Maxwell–Wagner relaxation on germanium: dropping the ideal-electrode assumption

The Maxwell–Wagner formulas for a leaky bilayer assume that the whole applied voltage falls across the two oxides. A germanium electrode screens over a finite depth and takes part of that voltage, which changes both the interface charge and its relaxation time.

Model and conventions

The stack is planar: germanium at x < 0, then layer 1 (GeO₂), layer 2 (HfO₂) and an ideal metal gate. Layer i has thickness dᵢ, absolute permittivity εᵢ and constant conductivity sᵢ. It carries the current density sᵢEᵢ and holds no space charge. Fields are positive from layer 1 to layer 2.

Free charge σ per area collects between the oxides, and the germanium surface has no interface states. The stack starts uncharged and at flat band. At t = 0 the potential of the germanium bulk is raised by V relative to the gate.

Where the assumption enters

Gauss's law and charge conservation at the boundary between the oxides give

σ = ε₂E₂ − ε₁E₁,  dσ/dt = s₁E₁ − s₂E₂.  (1)

Neither relation involves the electrodes. The assumption enters through the voltage sum,

V = d₁E₁ + d₂E₂.  (2)

Define

A = ε₁d₂ + ε₂d₁,  B = s₁d₂ + s₂d₁,  M = ε₂s₁ − ε₁s₂.

Gauss's law and (2) give E₁ = (ε₂V − d₂σ)/A and E₂ = (ε₁V + d₁σ)/A, so dσ/dt = (MV − Bσ)/A. The solution is σ = σ∞[1 − exp(−t/τ)], with

σ∞ = MV/B,  τ = A/B.  (3)

Letting the germanium screen

Take p-type germanium of permittivity εₛ, with a density N of fully ionised acceptors and no minority carriers. The holes obey Boltzmann statistics and stay in equilibrium with the bulk, so they respond without delay or ohmic drop. With q the elementary charge and kT the thermal energy, the potential φ relative to the bulk obeys

εₛ d²φ/dx² = qN[1 − exp(−qφ/kT)].  (4)

Let ψ be the voltage drop from the bulk to the surface. For q|ψ| ≪ kT the linearised equation gives

φ = −ψ exp(x/L),  L = √(εₛkT/(q²N)).

The field just inside the germanium is ψ/L. Continuity of the displacement requires εₛψ/L = ε₁E₁, so ψ = δE₁ with δ = ε₁L/εₛ. The voltage sum becomes

V = ψ + d₁E₁ + d₂E₂ = (d₁ + δ)E₁ + d₂E₂.  (5)

Since (1) is unchanged, the relaxation remains a single exponential, with d₁ replaced by d₁ + δ in (3). Marking the corrected values with a star,

σ* = σ∞/(1 + b),  τ* = τ(1 + a)/(1 + b),  (6)

where a = ε₂δ/A and b = s₂δ/B.

The first correction

To first order in δ, the relative changes are

Δσ/σ∞ ≈ −b,  Δτ/τ ≈ a − b = δd₂M/(AB).  (7)

The full changes from (6) are −b/(1 + b) and (a − b)/(1 + b). The first-order terms therefore overstate both by the factor 1 + b, and the series in δ converges for b < 1, whatever the size of a.

By (6), screening reduces the magnitude of the charge and keeps its sign. It lengthens the relaxation when M > 0, that is when ε₁/s₁ < ε₂/s₂, and shortens it when M < 0.

Size in a model GeO₂/HfO₂ stack

The germanium has a relative permittivity of 16.2 (compiled value, Ioffe Institute). The following parameters are assumed, so the results belong to the model:

• relative permittivities of 6 for layer 1 and 20 for layer 2
• thicknesses d₁ = 1 nm and d₂ = 4 nm
• an acceptor density N = 10¹⁸ cm⁻³
• conductivities of 10⁻¹⁰ S/m and 10⁻¹¹ S/m, assigned to the layers in either order

At T = 300 K these give L = 4.81 nm, δ = 1.78 nm and a = 0.810. The step is V = 10 mV.

Case I, layer 1 the better conductor: b = 0.0435.

• σ∞/q = 2.61 × 10¹¹ cm⁻² becomes 2.51 × 10¹¹ cm⁻², a change of -4.2 % (first order: -4.3 %).
• τ = 0.950 s becomes 1.65 s, a change of 73.5 % (first order: 76.6 %).

The relative change of the time is more than ten times that of the charge, and (7) gives both changes to within a twentieth of their size.

Case II, layer 2 the better conductor: b = 1.27.

• σ∞/q = −1.58 × 10¹¹ cm⁻² becomes −6.95 × 10¹⁰ cm⁻², a change of -56.0 %.
• τ = 2.78 s becomes 2.22 s, a change of -20.4 %.

Here b > 1, so (7) would wrongly reverse the sign of the charge, and (6) is needed.

The added thickness δ is varied in the plot of τ*/τ and σ*/σ∞ from (6), with the oxide thicknesses, permittivities and conductivities held at the values above and the model stack marked at δ = 1.78 nm. As δ grows, the relaxation lengthens in case I while the charge barely changes, whereas in case II both ratios fall. The first-order charge ratio 1 − b of case II turns negative beyond δ = 1.40 nm, while the full ratio stays positive.

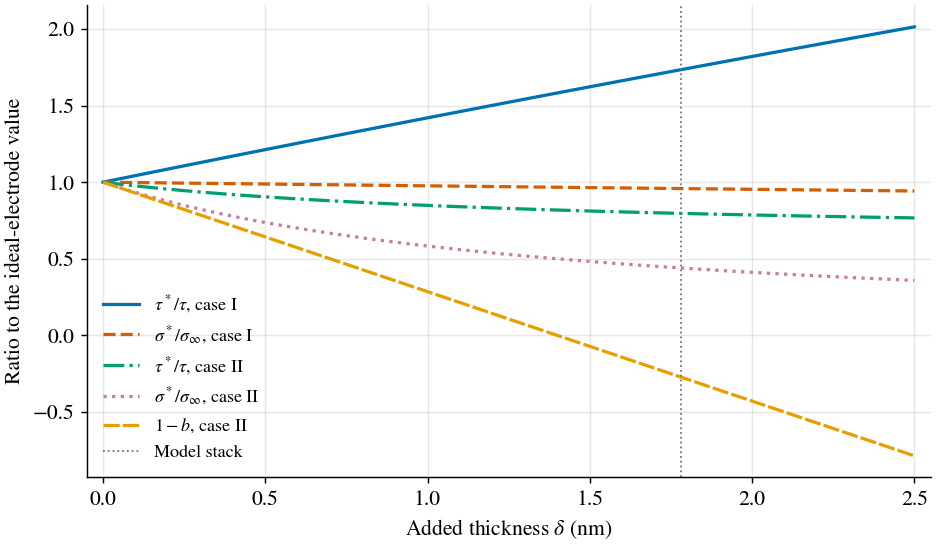

Checking the linearisation

The drop ψ moves monotonically from Va/(1 + a) just after the step to Vb/(1 + b) in the steady state. Across both cases, u = qψ/kT reaches at most 0.217.

Multiplying (4) by dφ/dx and integrating from the bulk gives, for u > 0,

E₁ = kT f(u)/(qδ),  f(u) = √[2(exp(u) − 1 − u)] = u(1 + u/6 + …).

In the steady state s₁E₁ = s₂E₂, so the voltage sum reads qV/kT = u + f(u)/b and the charge is M(V − ψ)/B. Solving for u raises the magnitude of the charge above that of σ* by 0.011 % in case I and 2.0 % in case II. Each figure is less than a tenth of the corresponding percentage change that screening makes in (6).